# Gas yield of the complete hydrolysis of a chlorosilane polymer

## 1. Premises and conventions

A chlorosilane polymer deposited in an exhaust line is brought into contact with water. We seek the amount of gas that can form per mole of silicon in the deposit.

- **P1 (residue).** The residue consists of Si, Cl and H, with mean composition $\mathrm{SiCl}_x\mathrm{H}_y$ and $x,y\ge 0$. Each Si atom forms four single bonds. Each Cl or H atom forms one bond, to Si.
- **P2 (reactants).** The reactants are the residue and water. No $\mathrm{O_2}$, base or wall metal takes part, and no HCl or $\mathrm{H_2}$ is supplied.
- **P3 (products).** After reaction each Si atom still forms four single bonds, to Si, Cl, H or O. Each O atom bound to Si either bridges two Si atoms or belongs to a silanol group, Si–OH. The silicon-free products are HCl and $\mathrm{H_2}$.
- **P4 (phases).** The silicon compounds stay condensed; §7 relaxes this. All $\mathrm{H_2}$ enters the gas. A fraction $\varphi$ of the HCl formed, $0\le\varphi\le1$, is in the gas or has been vented with it. The rest is dissolved.
- **P5 (gas).** The gas is an ideal mixture of uniform temperature $T$ and uniform composition.

Conventions:

- The amounts $x$, $y$, $w$, $\nu$, $G$ and all bond counts are moles per mole of Si in the initial residue.
- $w$ is the net amount of water consumed.
- $\nu_{\mathrm{HCl}}$ and $\nu_{\mathrm{H_2}}$ are the amounts formed, in whatever phase.
- Hydrolysis is *complete* when no Si–Cl, Si–H or Si–Si bond is left. A star marks complete hydrolysis with $\varphi=1$.

The **gas yield** is defined as

$$G=\varphi\,\nu_{\mathrm{HCl}}+\nu_{\mathrm{H_2}}. \tag{1}$$

It counts product gases; water vapour and purge gas are not part of $G$.

## 2. Bond inventory of the residue

Let $b$ be the number of Si–Si bonds per Si atom. By P1 each Si atom has four valences. A Si–Cl or Si–H bond uses one silicon valence, and a Si–Si bond uses two. Hence

$$4=x+y+2b,\qquad b=\frac{4-x-y}{2}. \tag{2}$$

The composition therefore fixes the number of Si–Si bonds, whatever their arrangement. Since $b\ge0$, the admissible compositions satisfy $x+y\le4$.

To relate $b$ to structure, take one connected molecule with $N$ silicon atoms and $r$ independent rings. Joining $N$ atoms without a ring takes $N-1$ bonds, and each ring closure adds one. Thus

$$b=\frac{N-1+r}{N},\qquad x+y=2+\frac{2(1-r)}{N}. \tag{3}$$

A single ring has $x+y=2$, and an open chain tends to this value as $N\to\infty$. A skeleton with more than one ring has $x+y<2$.

## 3. Atom balance for complete hydrolysis

Write the silicon product as anhydrous $\mathrm{SiO_2}$; §6 shows that retained silanol groups leave the gas yield unchanged. With unknown coefficients,

$$\mathrm{SiCl}_x\mathrm{H}_y+w\,\mathrm{H_2O}\rightarrow k\,\mathrm{SiO_2}+\nu^*_{\mathrm{HCl}}\,\mathrm{HCl}+\nu^*_{\mathrm{H_2}}\,\mathrm{H_2}.$$

Each element is conserved, which gives four linear equations.

| Element | Balance | Solution |
|---|---|---|
| Si | $1=k$ | $k=1$ |
| O | $w=2k$ | $w=2$ |
| Cl | $x=\nu^*_{\mathrm{HCl}}$ | $\nu^*_{\mathrm{HCl}}=x$ |
| H | $y+2w=\nu^*_{\mathrm{HCl}}+2\nu^*_{\mathrm{H_2}}$ | $\nu^*_{\mathrm{H_2}}=(4+y-x)/2$ |

Each row fixes one new unknown from those above it, so the solution is unique:

$$\mathrm{SiCl}_x\mathrm{H}_y+2\,\mathrm{H_2O}\rightarrow\mathrm{SiO_2}+x\,\mathrm{HCl}+\frac{4+y-x}{2}\,\mathrm{H_2}. \tag{4}$$

The hydrogen coefficient is non-negative because $x\le4$ and $y\ge0$. Insert the coefficients in (1) with $\varphi=1$:

$$\boxed{G^*=x+\frac{4+y-x}{2}=\frac{4+x+y}{2}} \tag{5}$$

## 4. Redox balance

The electron count identifies the origin of the hydrogen. Assign oxidation numbers as follows: Cl is $-1$, O is $-2$, H bound to Si is $-1$, and H bound to O or Cl is $+1$. A bond between like atoms contributes zero.

1. The residue is neutral, so its silicon has the mean oxidation number $x+y$.
2. In $\mathrm{SiO_2}$ silicon is $+4$. Each Si atom therefore releases $4-x-y$ electrons. By (2) this is $2b$, two electrons per Si–Si bond.
3. The $y$ hydride atoms go from $-1$ to $0$ and release $y$ electrons.
4. The total released is $(4-x-y)+y=4-x$.
5. Chlorine and oxygen keep their oxidation numbers, and P2 admits no other oxidant. The electrons must reduce $4-x$ hydrogen atoms of water from $+1$ to $0$.
6. Hydrogen at oxidation number zero thus amounts to $y$ atoms from the residue and $4-x$ atoms from water.

Pairing these atoms gives

$$\nu^*_{\mathrm{H_2}}=\frac{y+(4-x)}{2},$$

in agreement with (4). Two water molecules carry four H atoms. Of these, $4-x$ are reduced, and the other $x$ stay at $+1$ in HCl.

The result does not depend on the sign chosen for hydrogen bound to silicon. If that hydrogen is counted as $+1$, silicon starts at $x-y$ and releases $4-x+y$ electrons. Each $\mathrm{H_2}$ then takes two electrons, and the coefficient is again $(4+y-x)/2$.

## 5. Yield bond by bond

Reaction (4) can be split into four balanced steps. They serve as bookkeeping and assert no mechanism. The symbol $\equiv$ stands for the three other bonds of a silicon atom.

$$\begin{aligned}
{\equiv}\mathrm{Si{-}Cl}+\mathrm{H_2O}&\rightarrow{\equiv}\mathrm{Si{-}OH}+\mathrm{HCl}\\
{\equiv}\mathrm{Si{-}H}+\mathrm{H_2O}&\rightarrow{\equiv}\mathrm{Si{-}OH}+\mathrm{H_2}\\
{\equiv}\mathrm{Si{-}Si}{\equiv}+2\,\mathrm{H_2O}&\rightarrow2\,{\equiv}\mathrm{Si{-}OH}+\mathrm{H_2}\\
2\,{\equiv}\mathrm{Si{-}OH}&\rightarrow{\equiv}\mathrm{Si{-}O{-}Si}{\equiv}+\mathrm{H_2O}
\end{aligned}$$

Take the first three steps $x$, $y$ and $b$ times. They consume $x+y+2b=4$ water molecules and make four silanol groups. Take the fourth step twice. It removes these groups and returns two water molecules, so the net consumption is $w=2$.

Each of the first three steps gives one gas molecule, and the fourth gives no HCl or $\mathrm{H_2}$. Therefore

$$\nu^*_{\mathrm{H_2}}=y+b,\qquad G^*=x+y+b=4-b. \tag{6}$$

The complete yield equals the number of Si–Cl, Si–H and Si–Si bonds in the residue. Three consequences follow.

- Since $0\le b\le2$, the yield lies in the range $2\le G^*\le4$.
- A residue with $y=0$ still gives $b$ moles of hydrogen, from its Si–Si bonds.
- By (3), a single molecule has $G^*=3+(1-r)/N$. Exchanging Cl for H on a fixed skeleton changes the composition of the gas and leaves $G^*$ unchanged.

Equations (2), (4) and (5) give these special cases.

| Formula per Si | $b$ | $\nu^*_{\mathrm{HCl}}$ | $\nu^*_{\mathrm{H_2}}$ | $G^*$ |
|---|---|---|---|---|
| Si | 2 | 0 | 2 | 2 |
| $\mathrm{SiCl_2}$ | 1 | 2 | 1 | 3 |
| SiClH | 1 | 1 | 2 | 3 |
| $\mathrm{SiH_2}$ | 1 | 0 | 3 | 3 |
| $\mathrm{SiCl_3}$ (from $\mathrm{Si_2Cl_6}$) | 1/2 | 3 | 1/2 | 7/2 |
| $\mathrm{SiH_2Cl_2}$ | 0 | 2 | 2 | 4 |
| $\mathrm{SiCl_4}$ | 0 | 4 | 0 | 4 |

## 6. Incomplete hydrolysis

Consider any state allowed by P3. Per Si atom, let the silicon compounds contain $x'$ Si–Cl bonds, $y'$ Si–H bonds, $b'$ Si–Si bonds, $s$ silanol groups and $q$ bridging oxygen atoms. All five counts are non-negative. Bonds may have rearranged, so neither $y'\le y$ nor $b'\le b$ is presumed.

**Silicon valences.** A silanol group uses one valence and a bridging oxygen uses two:

$$4=x'+y'+2b'+s+2q. \tag{7}$$

**Oxygen.** Every bound O atom came from water, so $w=s+q$. Eliminating $q$ with (7),

$$2w=4-x'-y'-2b'+s. \tag{8}$$

**Chlorine.** Chlorine that has left silicon is in HCl:

$$\nu_{\mathrm{HCl}}=x-x'. \tag{9}$$

No HCl is supplied (P2), so $x'\le x$.

**Hydrogen.** The hydrogen of the residue and of the consumed water ends in Si–H bonds, silanol groups, HCl and $\mathrm{H_2}$:

$$y+2w=y'+s+\nu_{\mathrm{HCl}}+2\nu_{\mathrm{H_2}}.$$

Insert (8) and (9):

$$2\nu_{\mathrm{H_2}}=y+(4-x'-y'-2b'+s)-y'-s-(x-x').$$

The terms in $s$ cancel, and so do those in $x'$. What remains is

$$\nu_{\mathrm{H_2}}=\frac{4+y-x}{2}-y'-b'=\nu^*_{\mathrm{H_2}}-y'-b'. \tag{10}$$

Each Si–H or Si–Si bond present in the product withholds one $\mathrm{H_2}$ molecule. The silanol count is absent from (9) and (10). Hydration of the silica therefore raises the water demand, by (8), and changes neither product yield.

## 7. The upper bound

### Proof

Insert (9) and (10) in (1), and write $\varphi(x-x')=(x-x')-(1-\varphi)(x-x')$. With (5),

$$G=G^*-(x'+y'+b')-(1-\varphi)(x-x'). \tag{11}$$

The first subtracted term counts the surviving bonds, and the second is the dissolved HCl. The first is non-negative because it is a sum of bond counts. The second is non-negative because $\varphi\le1$ and $x'\le x$. Hence, under P1–P4,

$$\boxed{G\le\frac{4+x+y}{2}} \tag{12}$$

Equality holds if and only if both terms vanish, that is, hydrolysis is complete and no HCl is dissolved. Equations (9) and (10) also bound each gas separately:

$$\varphi\,\nu_{\mathrm{HCl}}\le x,\qquad \nu_{\mathrm{H_2}}\le\frac{4+y-x}{2}. \tag{13}$$

No rate law entered the proof. The bounds apply to the cumulative amount released up to any moment at which P3 holds.

Subtract (9) and (10) from their values for complete hydrolysis. A partly hydrolysed residue can still form $x'$ moles of HCl and $y'+b'$ moles of $\mathrm{H_2}$. In particular, a solid with $x'=0$ gives no further HCl, yet remains a hydrogen source if $y'+b'>0$.

### Volatile silicon compounds

Relax P4: let $v$ moles of silicon-bearing molecules enter the gas, each containing at least one Si–Cl, Si–H or Si–Si bond. Let the counts of §6 now include these molecules. The balances (7)–(10) make no reference to phase, so (11) still holds.

Each surviving bond belongs to a single molecule, so $v\le x'+y'+b'$. Adding $v$ to (11) gives

$$G+v\le G^*.$$

The bound thus covers the escape of such silanes and chlorosilanes as well. As a check, take the formal reaction

$$2\,\mathrm{SiClH}+2\,\mathrm{H_2O}\rightarrow\mathrm{SiH_4}+\mathrm{SiO_2}+2\,\mathrm{HCl}.$$

It has $y'=2$, $x'=b'=0$ and $v=1/2$. Equation (10) gives $\nu_{\mathrm{H_2}}=0$, and with $\varphi=1$ the total is $G+v=3/2$, below $G^*=3$.

### Limited water

Return to P4. Replace the 4 in (8) by $x+y+2b$:

$$2w=(x-x')+(y-y')+2(b-b')+s.$$

By (6), (9) and (10), the amount of product formed is $(x-x')+(y-y')+(b-b')$. Comparing the two expressions,

$$\nu_{\mathrm{HCl}}+\nu_{\mathrm{H_2}}=2w-s-(b-b').$$

Add the premise that there is no net formation of Si–Si bonds, $b'\le b$. Then $G\le2w$. If $W$ moles of water are available per mole of Si, $w\le W$, and

$$G\le\min\left(G^*,\,2W\right). \tag{14}$$

### Water taken from the gas

If the consumed water is drawn from vapour already in the vessel, the net change in the amount of gas is $G-w$. From (8)–(10),

$$\nu_{\mathrm{HCl}}+\nu_{\mathrm{H_2}}-w=\frac{x+y-x'-y'-s}{2}.$$

Since $\varphi\le1$ and $x',y',s\ge0$,

$$G-w\le\frac{x+y}{2}. \tag{15}$$

Reaction (4) with $\varphi=1$ attains this limit, which is $G^*-2$. If the water is drawn from a liquid, no gas is consumed and (12) is the relevant bound.

## 8. Quantities for venting

### Yield per unit mass

Let $M_{\mathrm{Si}}$, $M_{\mathrm{Cl}}$ and $M_{\mathrm{H}}$ be the molar masses of the atoms. A residue of mass $m$ contains the amount of silicon

$$n=\frac{m}{M},\qquad M=M_{\mathrm{Si}}+xM_{\mathrm{Cl}}+yM_{\mathrm{H}}. \tag{16}$$

The complete yield per unit mass is $G^*/M$. The quotient rule gives

$$\frac{\partial}{\partial x}\frac{G^*}{M}=\frac{M_{\mathrm{Si}}-4M_{\mathrm{Cl}}-y\,(M_{\mathrm{Cl}}-M_{\mathrm{H}})}{2M^2},$$

$$\frac{\partial}{\partial y}\frac{G^*}{M}=\frac{M_{\mathrm{Si}}-4M_{\mathrm{H}}+x\,(M_{\mathrm{Cl}}-M_{\mathrm{H}})}{2M^2}.$$

The masses listed in §9 satisfy $4M_{\mathrm{H}}<M_{\mathrm{Si}}<4M_{\mathrm{Cl}}$. The first derivative is therefore negative and the second positive. At fixed $y$, chlorine raises the yield per silicon atom but lowers the yield per gram. For a weighed residue whose composition is known within limits, the lowest $x$ and the highest $y$ give a bound valid throughout those limits.

### Volume and pressure

By P5, with $R$ the molar gas constant, the product gases at pressure $p$ occupy

$$V=\frac{nGRT}{p}\le\frac{m}{M}\,\frac{4+x+y}{2}\,\frac{RT}{p}. \tag{17}$$

In a closed section whose free gas volume after reaction is $V_f$, their partial pressure is

$$p_{\mathrm{prod}}=\frac{nGRT}{V_f}\le\frac{nG^*RT}{V_f}. \tag{18}$$

By Dalton's law, the total pressure is $p_{\mathrm{prod}}$ plus the partial pressures of purge gas and water vapour. Both (17) and (18) are proportional to $T$, so they are to be evaluated at the highest gas temperature considered.

### Hydrogen fraction and dilution

Mix the product gases with $D$ moles of inert gas per mole of Si. On a water-free basis the hydrogen mole fraction is

$$z=\frac{\nu_{\mathrm{H_2}}}{\nu_{\mathrm{H_2}}+\varphi\,\nu_{\mathrm{HCl}}+D}. \tag{19}$$

Dissolving HCl shrinks the denominator and leaves the numerator unchanged. It lowers $G$ but raises $z$. The state of largest gas volume is therefore not the state richest in hydrogen when $x>0$ and $\nu^*_{\mathrm{H_2}}>0$.

For $D>0$, drop the HCl term from the denominator. The remaining fraction increases with $\nu_{\mathrm{H_2}}$, since its derivative is $D/(\nu_{\mathrm{H_2}}+D)^2$. With (13),

$$z\le\frac{\nu^*_{\mathrm{H_2}}}{\nu^*_{\mathrm{H_2}}+D}.$$

Require the right side not to exceed a prescribed limit $z_L$, and solve for $D$:

$$D\ge D_L=\nu^*_{\mathrm{H_2}}\,\frac{1-z_L}{z_L}. \tag{20}$$

This amount keeps the mixed gas at or below $z_L$ for any extent of hydrolysis and any $\varphi$.

## 9. Numerical illustration: SiClH from dichlorosilane epitaxy

**Data.** The exhaust line of a dichlorosilane epitaxy reactor holds 100 g of a residue of given composition SiClH, which is $\mathrm{SiH_2Cl_2}$ less one HCl. It is wetted with liquid water. The gas is evaluated at 300 K and 100 kPa. When isolated, the line section has a free volume of 0.05 m³. The prescribed hydrogen limit is a mole fraction of 0.01. The atomic masses are 28.085 amu for Si, 35.45 amu for Cl, 1.008 amu for H and 15.999 amu for O.

**Stoichiometry.** With $x=y=1$, equation (2) gives $b=1$, and (4) becomes

$$\mathrm{SiClH}+2\,\mathrm{H_2O}\rightarrow\mathrm{SiO_2}+\mathrm{HCl}+2\,\mathrm{H_2},\qquad G^*=3.$$

By (6), the Si–H bonds account for one mole of hydrogen and the Si–Si bonds for the other.

**Upper bound.** From (16), $M$ = 64.5 g/mol and $n$ = 1.55 mol. Reaction (4) consumes 55.8 g of water. It forms 1.55 mol of HCl and 3.10 mol of $\mathrm{H_2}$, together 4.65 mol. By (17) the product volume is at most 0.116 m³. By (18) the product pressure in the isolated section is at most 232 kPa.

**Dilution.** Equation (20) gives $D_L$ = 198. This corresponds to 307 mol of nitrogen, or 7.65 m³ at the stated temperature and pressure.

**End states.** Compare three states of this residue. The parameters of B and C are assumed, and the results for them belong to the model.

- A: complete hydrolysis with $\varphi=1$.
- B: complete hydrolysis with an assumed $\varphi$ = 0.1.
- C: the same $\varphi$, with assumed surviving bonds $x'$ = 0.2, $y'$ = 0.6 and $b'$ = 0.5.

Equations (9)–(11) and (17)–(19) give:

| Quantity | A | B | C |
|---|---|---|---|
| $\nu_{\mathrm{H_2}}$ | 2.00 | 2.00 | 0.90 |
| $\varphi\,\nu_{\mathrm{HCl}}$ | 1.00 | 0.10 | 0.08 |
| $G$ | 3.00 | 2.10 | 0.98 |
| $V$ (m³) | 0.116 | 0.0812 | 0.0379 |
| $p_{\mathrm{prod}}$ (kPa) | 232 | 162 | 75.7 |
| $z$ at $D=0$ (%) | 66.7 | 95.2 | 91.8 |
| $z$ at $D=D_L$ (%) | 0.9950 | 0.9995 | 0.4523 |

State A has the largest volume and pressure, as (12) requires. State B releases less gas than A, but that gas is richer in hydrogen. With the nitrogen of (20), all three states lie below the prescribed limit.

In state C the gas is 32.7 % of the bound. Per mole of Si, 0.98 mol is in the gas, 0.72 mol is dissolved HCl and 1.30 mol is withheld by surviving bonds. These three parts sum to $G^*=3$, as (11) states. The solid left in state C can still release 0.0425 m³ of hydrogen on further hydrolysis.

The fraction $\varphi$ of the HCl in the gas is varied in the figure, which shows the yield (11) of SiClH for complete hydrolysis and for incomplete hydrolysis with the surviving bonds of state C. Both yields rise linearly from their hydrogen content at $\varphi=0$ and pass through states B and C, respectively, at $\varphi$ = 0.1. Only complete hydrolysis reaches the bound $G^*=3$, at $\varphi=1$ (state A), where the incomplete case still falls short by $x'+y'+b'$ = 1.30.

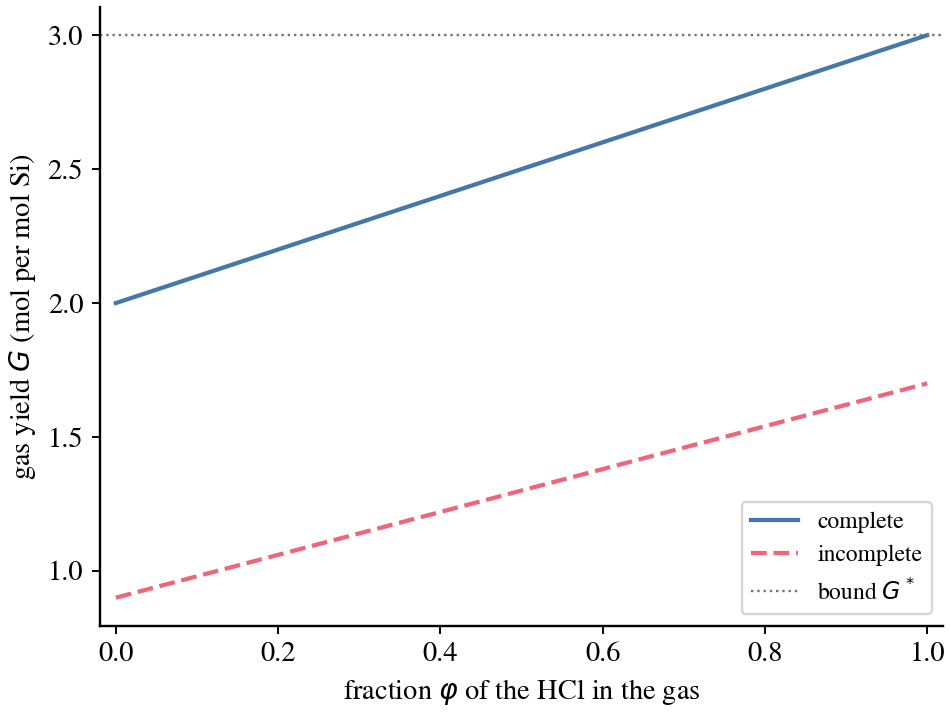

